# Why does the current vertex of a Fermi liquid have two limits, and how do they give $m^*/m=1+F_1^s/3$?

## Question

I am trying to derive Landau's effective-mass relation from Green's functions. For the current vertex at vanishing momentum and frequency transfer I find two statements, $Z\Lambda=k_F/m^*$ and $Z\Lambda=k_F/m$. Which symmetry is behind each of them, and how do they combine into $m^*/m=1+F_1^s/3$? And if I model a metal such as potassium with a band mass and a coupling to phonons, what is left of the relation, and which mass belongs in the Drude weight?

## Answer

The two statements belong to different orders of limits. Gauge invariance fixes the vertex when the frequency transfer goes to zero first. Galilean invariance fixes it when the momentum transfer goes to zero first. The Bethe–Salpeter equation links the two limits through $F_1^s$. With a lattice or phonons the Galilean identity is lost, and the Drude mass $m^*/(1+F_1^s/3)$ need no longer equal $m$.

### 1. Premises and conventions

Take spin-1/2 fermions in three dimensions at zero temperature, in unit volume, with $\hbar=1$ until the numerical illustration. The Hamiltonian is

$$H=\sum_i\frac{[\mathbf p_i-\mathbf a(\mathbf r_i,t)]^2}{2m}+\frac12\sum_{i\ne j}U(|\mathbf r_i-\mathbf r_j|),\tag{1}$$

where $\mathbf a$ is the vector potential multiplied by the particle's charge. We work in imaginary time $\tau$, with $G=-\langle T c_{\mathbf k}(\tau)c_{\mathbf k}^\dagger(\tau')\rangle$, and abbreviate

$$p=(\mathbf k,\epsilon),\quad Q=(\mathbf q,\omega),\quad G_\pm=G(p\pm Q/2),\quad \int_p=2\int\frac{d^3k\,d\epsilon}{(2\pi)^4}.$$

The factor 2 is the spin sum. Four premises are used.

**(A) Normal Fermi liquid.** The ground state is isotropic and unpolarized. To first order in the distance from the Fermi surface,

$$G^{-1}=i\epsilon-\frac{k^2}{2m}+\mu-\Sigma\simeq\frac{i\epsilon-\xi}{Z},\qquad \xi=v^*(k-k_F),\tag{2}$$

with $Z>0$ and $v^*>0$. This defines the residue $Z$ and the effective mass $m^*=k_F/v^*$. Luttinger's theorem gives the density $n=k_F^3/3\pi^2$. The quasiparticle density of states for both spins is $N^*=k_F^2/\pi^2v^*=m^*k_F/\pi^2$.

**(B) Regular kernel.** The spin-symmetric, particle–hole irreducible kernel $I(p,p')=\delta\Sigma(p)/\delta G(p')$ has a limit at $Q\to0$ that is independent of the order of limits and symmetric in $p$ and $p'$. The integral equations built from it have unique solutions. For the Coulomb interaction in a neutralizing background, the diagram that carries $Q$ on a single interaction line is left out of $I$, and the applied field is read as the total macroscopic field.

**(C) Gauge invariance.** The field enters through $\mathbf p-\mathbf a$, and the potential energy is a function of positions.

**(D) Galilean invariance.** At $\mathbf a=0$ the total particle current is $\mathbf P/m$, where $\mathbf P$ is the total momentum of the fermions, and $[H,\mathbf P]=0$.

The Hamiltonian (1) satisfies (C) and (D). Define the current vertex $\boldsymbol\Lambda$ by the first-order change of $G$ in a field $\mathbf a=\mathbf a_0e^{i\mathbf q\cdot\mathbf r-i\omega\tau}$:

$$\delta G=-\mathbf a_0\cdot\boldsymbol\Lambda(p;Q)\,G_+G_-.\tag{3}$$

The term of (1) linear in $\mathbf a$ has the matrix element $-\mathbf a_0\cdot\mathbf k/m$, so the bare vertex is $\boldsymbol\gamma=\mathbf k/m$. The two limits are

$$\boldsymbol\Lambda^q=\lim_{q\to0}\lim_{\omega\to0}\boldsymbol\Lambda,\qquad \boldsymbol\Lambda^\omega=\lim_{\omega\to0}\lim_{q\to0}\boldsymbol\Lambda.$$

### 2. Why the order of limits matters

Varying Dyson's equation gives $\delta G=G_+G_-(-\mathbf a_0\cdot\boldsymbol\gamma+\delta\Sigma)$, with $\delta\Sigma=\int_{p'}I\,\delta G$. Inserting (3) yields the Bethe–Salpeter equation

$$\boldsymbol\Lambda(p;Q)=\boldsymbol\gamma(p)+\int_{p'}I(p,p')\,G_+(p')G_-(p')\,\boldsymbol\Lambda(p';Q).\tag{4}$$

By (B), any dependence on the order of limits comes from the product $G_+G_-$. Away from the point $\epsilon=\xi=0$ this product tends to $G^2$ in either order. Its two limits, called $R^q$ and $R^\omega$, therefore differ by a term concentrated at that point, and the pole form (2) determines the weight of this term.

Put $s=v^*\hat{\mathbf k}\cdot\mathbf q$ and take $\omega>0$. As a function of $\xi$, the product has poles at $i(\epsilon+\omega/2)-s/2$ and $i(\epsilon-\omega/2)+s/2$. They lie on opposite sides of the real axis when $|\epsilon|<\omega/2$, and then the residue theorem gives

$$\int\frac{Z^2\,d\xi}{[i(\epsilon+\frac\omega2)-\xi-\frac s2][i(\epsilon-\frac\omega2)-\xi+\frac s2]}=\frac{2\pi iZ^2}{i\omega-s}.\tag{5}$$

For $|\epsilon|>\omega/2$ both poles lie on one side and the integral vanishes. Integrating over the window of width $\omega$ with $d\epsilon/2\pi$ gives the weight

$$Z^2\frac{i\omega}{i\omega-s}.$$

It equals $Z^2$ in the $\omega$-limit. In the $q$-limit it is zero except on the circle $\hat{\mathbf k}\cdot\mathbf q=0$, which does not contribute to an angular average because the modulus of the weight is at most $Z^2$. The region far from the Fermi surface contributes equally to both limits and drops out of their difference. Hence

$$R^\omega-R^q=\Delta,\qquad \Delta=2\pi Z^2\,\delta(\epsilon)\,\delta(\xi).\tag{6}$$

For a function $X$ that is continuous at the Fermi surface,

$$\int_p\Delta\,X=N^*Z^2\langle X\rangle,\tag{7}$$

where the brackets denote the average over directions at $k=k_F$ and $\epsilon=0$.

### 3. Gauge invariance fixes the $q$-limit

Choose a static pure gauge, $\mathbf a=\nabla\chi$ with $\chi=\chi_0e^{i\mathbf q\cdot\mathbf r}$, so that $\mathbf a_0=i\mathbf q\chi_0$. By (C), this field is removed by a change of phase of the wave functions, and so

$$G(\mathbf r,\mathbf r')\to e^{i\chi(\mathbf r)}\,G(\mathbf r,\mathbf r')\,e^{-i\chi(\mathbf r')}.$$

To first order, $\delta G=i[\chi(\mathbf r)-\chi(\mathbf r')]G$. Take the matrix element from $\mathbf k-\mathbf q/2$ to $\mathbf k+\mathbf q/2$. In the first term the momentum $\mathbf q$ is supplied after the propagation, and in the second before it, so

$$\delta G=i\chi_0\,(G_--G_+).$$

Equate this to (3) and divide by $-i\chi_0G_+G_-$:

$$\mathbf q\cdot\boldsymbol\Lambda(p;\mathbf q,0)=G_-^{-1}-G_+^{-1}.$$

Now expand to first order in $\mathbf q$. Since $R^q$ is independent of the direction of $\mathbf q$, so is $\boldsymbol\Lambda^q$, and the equation holds component by component: $\boldsymbol\Lambda^q=-\nabla_{\mathbf k}G^{-1}$. On the Fermi surface, (2) gives the first Pitaevskii current identity,

$$\boxed{Z\boldsymbol\Lambda^q=v^*\hat{\mathbf k}=\frac{k_F}{m^*}\hat{\mathbf k}}\tag{8}$$

Premise (D) was not used.

### 4. Galilean invariance fixes the $\omega$-limit

Choose a uniform field $\mathbf a(\tau)=\mathbf a_0e^{-i\omega\tau}$. By (D), the first-order perturbation is $-\mathbf a(\tau)\cdot\mathbf P/m$, and it commutes with $H$. The evolution operator then factorizes into the unperturbed one and $\exp[(\mathbf P/m)\cdot\int_0^\tau\mathbf a\,d\tau'']$.

Because $[\mathbf P,c_{\mathbf k}]=-\mathbf k\,c_{\mathbf k}$, this factor multiplies $c_{\mathbf k}(\tau)$ by $\exp[(\mathbf k/m)\cdot\int_0^\tau\mathbf a\,d\tau'']$, and $c_{\mathbf k}^\dagger$ by the inverse. It leaves the ground state unchanged, since that state has $\mathbf P=0$. Therefore

$$G_{\mathbf a}(\mathbf k;\tau,\tau')=G(\mathbf k,\tau-\tau')\exp\left[\frac{\mathbf k}{m}\cdot\int_{\tau'}^{\tau}\mathbf a\,d\tau''\right].$$

To first order,

$$\delta G=\frac{\mathbf k\cdot\mathbf a_0}{m}\,G(\mathbf k,\tau-\tau')\,\frac{e^{-i\omega\tau}-e^{-i\omega\tau'}}{-i\omega}.$$

In the Fourier component from $\epsilon-\omega/2$ to $\epsilon+\omega/2$, the first exponential selects $G_-$ and the second $G_+$:

$$\delta G=\frac{\mathbf k\cdot\mathbf a_0}{m}\,\frac{G_--G_+}{-i\omega}.$$

Comparison with (3) gives

$$i\omega\,\boldsymbol\Lambda(p;0,\omega)=\frac{\mathbf k}{m}\left(G_+^{-1}-G_-^{-1}\right).$$

For $\omega\to0$ this becomes $\boldsymbol\Lambda^\omega=(\mathbf k/m)\,\partial G^{-1}/\partial(i\epsilon)$. By (2) the derivative is $1/Z$ on the Fermi surface, which gives the second identity,

$$\boxed{Z\boldsymbol\Lambda^\omega=\frac{k_F}{m}\hat{\mathbf k}}\tag{9}$$

Both halves of (D) were used: the field couples to $\mathbf P/m$, and $\mathbf P$ is conserved.

### 5. The Bethe–Salpeter link and the mass relation

In operator notation, with an integral $\int_p$ understood in each product, the two limits of (4) are

$$\boldsymbol\Lambda^q=\boldsymbol\gamma+IR^q\boldsymbol\Lambda^q,\qquad \boldsymbol\Lambda^\omega=\boldsymbol\gamma+IR^\omega\boldsymbol\Lambda^\omega.\tag{10}$$

The four-point vertex in the $\omega$-limit obeys

$$\Gamma^\omega=I+IR^\omega\Gamma^\omega,\qquad\text{so}\qquad\Gamma^\omega=(1-IR^\omega)^{-1}I.\tag{11}$$

Insert $R^q=R^\omega-\Delta$ in the first equation of (10):

$$(1-IR^\omega)\boldsymbol\Lambda^q=\boldsymbol\gamma-I\Delta\boldsymbol\Lambda^q.$$

Apply $(1-IR^\omega)^{-1}$. It turns $\boldsymbol\gamma$ into $\boldsymbol\Lambda^\omega$ and $I$ into $\Gamma^\omega$, so

$$\boldsymbol\Lambda^\omega=\boldsymbol\Lambda^q+\Gamma^\omega\Delta\boldsymbol\Lambda^q.\tag{12}$$

The factor $\Delta$ confines the integral to the Fermi surface. There we define the spin-symmetric Landau function and its parameters by

$$F^s(\Theta)=N^*Z^2\,\Gamma^\omega(\Theta)=\sum_lF_l^sP_l(\cos\Theta),$$

where $\Theta$ is the angle between $\mathbf k$ and $\mathbf k'$, and $P_l$ is a Legendre polynomial. With (7) and (8), equation (12) reads

$$Z\boldsymbol\Lambda^\omega=v^*\hat{\mathbf k}+v^*\langle F^s(\Theta)\,\hat{\mathbf k}'\rangle',$$

the average being over $\hat{\mathbf k}'$. The part of $\hat{\mathbf k}'$ perpendicular to $\hat{\mathbf k}$ averages to zero. The parallel part is $\hat{\mathbf k}\cos\Theta$, and orthogonality of the Legendre polynomials gives $\langle F^s\cos\Theta\rangle'=F_1^s/3$. Writing $Z\boldsymbol\Lambda^\omega=J\hat{\mathbf k}$, we obtain

$$J=\frac{k_F}{m^*}\left(1+\frac{F_1^s}{3}\right).\tag{13}$$

This rests on (A), (B) and (C). Premise (D) adds $J=k_F/m$ through (9), and therefore

$$\boxed{\frac{m^*}{m}=1+\frac{F_1^s}{3}}\tag{14}$$

### 6. The mass in the Drude weight

Take $\mathbf a$ along $z$. The particle current is the sum of $\int_p\gamma_z\,\delta G$ and the diamagnetic term $-na/m$. By (3) it equals $-Ka$, with

$$K(Q)=\frac nm+\int_p\gamma_z\,G_+G_-\,\Lambda_z.$$

A static field with $\mathbf q$ along $z$ is a pure gauge and drives no current, so $K^q=0$. Subtracting this zero removes the diamagnetic term:

$$K^\omega=\gamma_zR^\omega\Lambda_z^\omega-\gamma_zR^q\Lambda_z^q.$$

Use (10) to substitute $\gamma_z=\Lambda_z^q-IR^q\Lambda_z^q$ in the first term and $\gamma_z=\Lambda_z^\omega-IR^\omega\Lambda_z^\omega$ in the second. The two terms containing $I$ cancel because $I$ is symmetric. What remains is

$$K^\omega=\Lambda_z^\omega\Delta\Lambda_z^q=N^*Jv^*\langle\hat k_z^2\rangle=\frac{k_F^2J}{3\pi^2}=\frac{nJ}{k_F}.$$

At real frequency $\nu$, a uniform electric field is $i\nu$ times the vector potential. For carriers of charge $-e$ the low-frequency conductivity is thus $\sigma=ie^2K^\omega/(\nu+i0)$, whose real part is $\pi e^2K^\omega\delta(\nu)$. Define the Drude mass by $K^\omega=n/m_D$, so that the Drude weight is $\pi ne^2/m_D$. Then (13) gives

$$\boxed{m_D=\frac{k_F}{J}=\frac{m^*}{1+F_1^s/3}}\tag{15}$$

Under (D), equation (14) makes $m_D=m$: the interaction changes $m^*$ and leaves the Drude weight at its free value.

### 7. What survives on a lattice

Add a periodic potential and a coupling of the electron density to phonons. Now $\mathbf k$ is a crystal momentum, $G$ and the vertices carry band indices, and $\int_p$ includes band sums. Keep (B) and (C), and replace isotropy in (A) by this premise: one band crosses the Fermi level, its Fermi surface is a sphere on which $Z$ and $v^*$ are constant, and $F^s$ is a function of $\Theta$. The density $n=k_F^3/3\pi^2$ counts the electrons of that band.

- The other bands have no pole at the Fermi level. They contribute equally to $R^q$ and $R^\omega$, so (6) and (12) stand.
- The phase transformation of section 3 commutes with the added terms. Projecting $-\nabla_{\mathbf k}G^{-1}$ on the quasiparticle state gives the gradient of the vanishing eigenvalue of $-G^{-1}$, so (8) stands.
- The diamagnetic term cancels in $K^\omega-K^q$ whatever the total electron number, so (13) and (15) stand.
- The lattice and the phonons exert forces on the electrons, so $[H,\mathbf P]\ne0$. The factorization of section 4 fails, and with it the proof of (9) and (14).

For noninteracting electrons in a parabolic band of mass $m_b$, we have $F_1^s=0$ and $m_D=m^*=m_b$. For an interacting band described by (1) with $m_b$ in place of $m$, sections 3 to 6 apply unchanged and give $m^*/m_b=1+F_1^s/3$ and $m_D=m_b$. Phonons move $m_D$ away from $m_b$ as well, as the following model shows.

### 8. A model with band and phonon masses

Assume a parabolic band of mass $m_b$, with $v_b=k_F/m_b$, $N_b=m_bk_F/\pi^2$ and bare vertex $\mathbf k/m_b$. Let the interaction be the exchange of a dispersionless phonon of assumed energy $\omega_E$, with an assumed coupling $\lambda(\Theta)\ge0$. The model is defined by the one-phonon self-energy and its kernel,

$$\Sigma(p)=\int_{p'}I(p,p')\,G(p'),\qquad I=\frac{\lambda(\Theta)}{N_b}\,\frac{\omega_E^2}{(\epsilon-\epsilon')^2+\omega_E^2}.$$

We take $\omega_E\ll E_F=k_F^2/2m_b$ and adopt Migdal's prescription as a premise: momenta in $I$ are put on the Fermi sphere, the density of states is held at $N_b$, and the band energy $\xi_b=v_b(k-k_F)$ is integrated symmetrically over the real axis. Define

$$\lambda_0=\langle\lambda\rangle,\qquad\lambda_1=\langle\lambda\cos\Theta\rangle.$$

**Self-energy.** Write $G=1/(i\tilde\epsilon-\xi_b)$, where $\tilde\epsilon$ has the sign of $\epsilon$. Then $\int d\xi_b\,G=-i\pi\,\mathrm{sgn}\,\epsilon$, and

$$\Sigma=-\frac{i\lambda_0}{2}\int d\epsilon'\,\frac{\omega_E^2\,\mathrm{sgn}\,\epsilon'}{(\epsilon-\epsilon')^2+\omega_E^2}=-i\lambda_0\omega_E\arctan\frac{\epsilon}{\omega_E}.$$

Thus $\tilde\epsilon=\epsilon+\lambda_0\omega_E\arctan(\epsilon/\omega_E)$, which has the sign assumed. At small $\epsilon$ it is $(1+\lambda_0)\epsilon$, and comparison with (2) gives

$$Z=\frac1{1+\lambda_0},\qquad v^*=Zv_b,\qquad m^*=m_b(1+\lambda_0).\tag{16}$$

**The $q$-limit.** At $\omega=0$ both poles of $G_+G_-$ lie on one side of the real $\xi_b$ axis, so the integral in (4) vanishes. Hence $Z\Lambda^q=Zv_b=v^*$, in agreement with (8).

**The $\omega$-limit.** At $q=0$ put $\boldsymbol\Lambda=\Lambda(\epsilon)\hat{\mathbf k}$. The contour integral that led to (5) now gives $2\pi/(\tilde\epsilon_+-\tilde\epsilon_-)$ inside the window, where $\tilde\epsilon_\pm=\tilde\epsilon(\epsilon'\pm\omega/2)$. The angular average selects $\lambda_1$, and (4) becomes

$$\Lambda(\epsilon)=v_b+\lambda_1\int_{-\omega/2}^{\omega/2}d\epsilon'\,\frac{\omega_E^2}{(\epsilon-\epsilon')^2+\omega_E^2}\,\frac{\Lambda(\epsilon')}{\tilde\epsilon_+-\tilde\epsilon_-}.$$

For $\omega\to0$ the last denominator tends to $\omega/Z$. At $\epsilon=0$ this leaves $\Lambda^\omega=v_b+Z\lambda_1\Lambda^\omega$, so

$$J=Z\Lambda^\omega=\frac{v_b}{1+\lambda_0-\lambda_1},\qquad m_D=m_b(1+\lambda_0-\lambda_1).\tag{17}$$

**The Landau parameter.** Since $R^q$ integrates to zero here, $R^\omega$ acts as $\Delta$ in (11). On the Fermi surface $N^*Z^2I=Z\lambda(\Theta)$, because $N^*=N_b/Z$. The $l=1$ part of (11) is then $F_1^s/3=Z\lambda_1(1+F_1^s/3)$, with the solution

$$\frac{F_1^s}{3}=\frac{\lambda_1}{1+\lambda_0-\lambda_1}.\tag{18}$$

Equations (16) and (18) give $m^*/(1+F_1^s/3)=m_b(1+\lambda_0-\lambda_1)$, which reproduces (17) and confirms (15).

The difference $\lambda_0-\lambda_1=\langle\lambda(1-\cos\Theta)\rangle$ is non-negative, so $m_D\ge m_b$. For purely forward scattering no momentum passes to the phonons, $\lambda_1=\lambda_0$, and $m_D=m_b$. For isotropic scattering $\lambda_1=0$ and $m_D=m^*$.

### 9. Numerical illustration

As a stand-in for potassium, take the model of section 8 on a body-centred cubic lattice with one conduction electron per site. All its parameters are assumed, and the results are the model's:

- cubic lattice constant $a_L$ = 0.52 nm;
- band mass $m_b/m$ = 1.05, where $m$ is the free-electron mass;
- phonon energy $\hbar\omega_E$ = 10 meV;
- coupling $\lambda(\Theta)=\lambda_0+3\lambda_1\cos\Theta$, with $\lambda_0$ = 0.15 and $\lambda_1$ = 0.04, which is positive at every angle.

The density is $n=2/a_L^3$ = 1.42 × 10²² cm$^{-3}$, and $k_F=(3\pi^2n)^{1/3}$ = 7.50 nm$^{-1}$. With $\hbar$ restored, $E_F=\hbar^2k_F^2/2m_b$ = 2.04 eV. The ratio $\hbar\omega_E/E_F$ = 0.0049 meets the premise of section 8. Equations (16) to (18) give:

| Quantity | Free electrons | Band | Band and phonons |
|---|---|---|---|
| $Z$ | 1 | 1 | 0.870 |
| $m^*/m$ | 1 | 1.05 | 1.21 |
| $F_1^s$ | 0 | 0 | 0.108 |
| $m_D/m$ | 1 | 1.05 | 1.17 |
| $Z\Lambda^q=\hbar k_F/m^*$ (m/s) | 8.68 × 10⁵ | 8.26 × 10⁵ | 7.19 × 10⁵ |
| $Z\Lambda^\omega=\hbar k_F/m_D$ (m/s) | 8.68 × 10⁵ | 8.26 × 10⁵ | 7.45 × 10⁵ |

In units of $m$, the band adds 0.05 to the quasiparticle mass and the phonons add 0.16. The Drude mass keeps the whole band part and the fraction $1-\lambda_1/\lambda_0$ = 0.73 of the phonon part, so $m<m_b<m_D<m^*$.

Inserting this $m^*$ in the Galilean relation (14) would give $F_1^s$ = 0.62 and the free-electron Drude weight. The model, which violates (D), has $F_1^s$ = 0.108 and a Drude weight of $m/m_D$ = 0.858 times the free-electron value.

The Drude mass falls linearly from $m^*$ for isotropic scattering to $m_b$ for purely forward scattering, while $m_b(1+F_1^s/3)$, the Galilean expression for $m^*$ with the band mass in place of $m$, reaches the true $m^*$ only in the forward limit $\lambda_1=\lambda_0$. The curves follow from (16) to (18) as $\lambda_1$ varies at fixed $\lambda_0$ = 0.15 and $m_b/m$ = 1.05. Beyond $\lambda_1=\lambda_0/3$ they require a coupling more sharply peaked in the forward direction than $\lambda_0+3\lambda_1\cos\Theta$, which would turn negative at backward angles.

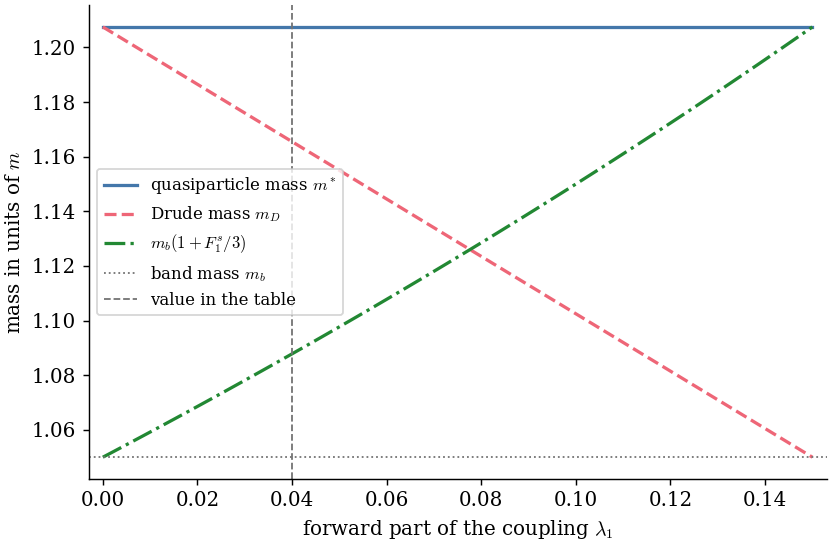

